Appendix. Chain tilt and twist in an alkylsilane layer from odd-even data

Data and task

Six alkylsilane monolayers on silicon dioxide have chains of n = 15 to 20 carbon atoms. For each, R is the strength of the symmetric methyl stretching band for an electric field along the surface normal, divided by that for an in-plane field, both per unit squared field inside the layer. The values were made for this exercise:

n = 15: R = 4.05
n = 16: R = 3.88
n = 17: R = 3.93
n = 18: R = 4.12
n = 19: R = 4.01
n = 20: R = 3.90

Each ln R has an independent error of standard deviation ε = 0.03. A further calibration error in ln R, of standard deviation η = 0.04, is common to all six. The tilt and twist of the chains are sought, with their uncertainties.

Model

The chains are rigid and all-trans. The anchoring geometry is fixed: the tilt θ, the twist ψ and the direction of the first C–C bond relative to the chain axis do not depend on n. With the normal along z, the axis is c = (sin θ, 0, cos θ), and e = (−cos θ, 0, sin θ) is perpendicular to it in the tilt plane. The carbon zigzag lies in the plane of c and

p = e cos ψ + (c × e) sin ψ,

where p points along the transverse part of the first C–C bond.

Every C–C bond makes an angle a with the axis, and its transverse part reverses from one bond to the next. The last bond is therefore directed along c cos a + s p sin a, with s = (−1)ⁿ. Its angle b to the normal obeys

cos b = cos θ cos a + s sin θ sin a cos ψ.   (1)

We assume tetrahedral bond angles, so that cos 2a = 1/3, cos²a = 2/3 and a = 35.3°. This angle is given an assumed independent uncertainty σ_a = 0.5°, which enters the formulas in radians. We also assume θ < π/2 − a, which keeps cos b positive. All inferred angles belong to this model.

The transition dipole is taken along the last bond, and the band strength is proportional to its squared projection on the field. For domains with uniformly distributed tilt azimuth, the mean squared projections are cos²b along the normal and ½ sin²b along an in-plane direction. Hence R = 2 cot²b, and

x ≡ cos b = √[R/(R + 2)].   (2)

Inversion

Equation (1) has the form xₙ = m + sₙd, with m = cos θ cos a and d = sin θ sin a cos ψ. For the N = 6 layers Σsₙ = 0, so least squares with equal weights gives

m = Σxₙ/N,   d = Σsₙxₙ/N.

The orientation follows through two quantities:

w ≡ 1 − cos θ = 1 − m/cos a,
q ≡ sin θ cos ψ = d/sin a.   (3)

In order of increasing n, equation (2) gives xₙ = 0.8182, 0.8123, 0.8141, 0.8205, 0.8168 and 0.8130.

Propagation of errors

We work to first order in the errors. Differentiating (2) gives δx = ½x(1 − x²) δ(ln R). Evaluating the coefficient at the mean x = m gives one factor for all layers, g = ½m(1 − m²) = 0.136. The common calibration error passes undiminished into the mean and cancels from the alternating sum, while the independent errors average down in both:

σ_m = g√(ε²/N + η²),   σ_d = gε/√N.

The results are m = 0.8158 ± 0.0057 and d = -0.0005 ± 0.0017. The residuals xₙ − m − sₙd, divided by gε, give χ² = 3.0 for four degrees of freedom.

Differentiating (3) with respect to m, d and a gives

σ_w² = (σ_m/cos a)² + (m σ_a tan a/cos a)²,
σ_q² = (σ_d/sin a)² + (q σ_a cot a)².

Thus

w = 0.0008 ± 0.0093,   q = -0.0009 ± 0.0029.

Both lie within one standard deviation of zero.

Interpretation

The alternation d vanishes for θ = 0, but also for cos ψ = 0 at any tilt. The mean separates these cases. An upright layer has b = a and R = 4 for every n. A comparison layer with an assumed tilt of 20° and ψ = π/2 has R = 2.86 for every n. At the same tilt with ψ = 0, R would alternate between 26.9 for even n and 0.961 for odd n.

The central value of w corresponds to θ = 2.3°. The linear error σ_w/sin θ diverges as θ → 0, so we transform the upper limit of w instead. At two standard deviations,

θ ≤ arccos(1 − w − 2σ_w) = 11.3°.

For small tilt θ ≈ √(2w), so at w = 0 halving this bound requires a fourfold smaller σ_w. Setting ε = 0 at the same central value leaves a bound of 11.2°: the calibration and the bond angle dominate it.

The alternation gives a limit that is independent of the calibration to first order, |sin θ cos ψ| ≤ |q| + 2σ_q = 0.0067. If the zigzag is known to lie in the tilt plane, so that |cos ψ| = 1, this means θ ≤ 0.39°.

The data are thus consistent with an upright layer whose last C–C bond lies at b = 35.3° ± 0.6° to the normal for both parities, where b = arccos m and σ_b = σ_m/sin b. The twist remains undetermined, because θ = 0 fits the data and ψ then drops out of (1).

The twist ψ decides which limit on the tilt is tighter: both are plotted against it at two standard deviations, and the allowed tilts lie below both curves. The limit from the alternation, arcsin[(|q| + 2σ_q)/|cos ψ|], rises from 0.39° at ψ = 0 and meets the limit from the mean, 11.3°, at ψ = 88°. The mean therefore sets the bound only if the zigzag is almost perpendicular to the tilt plane.

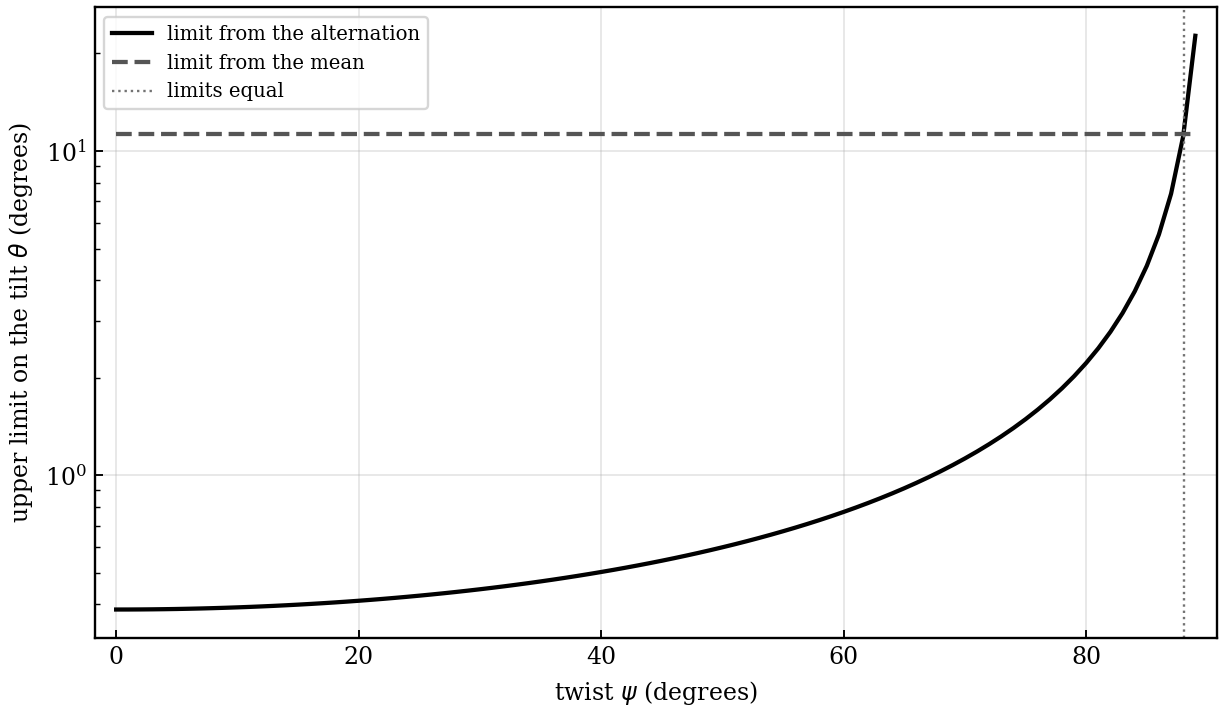

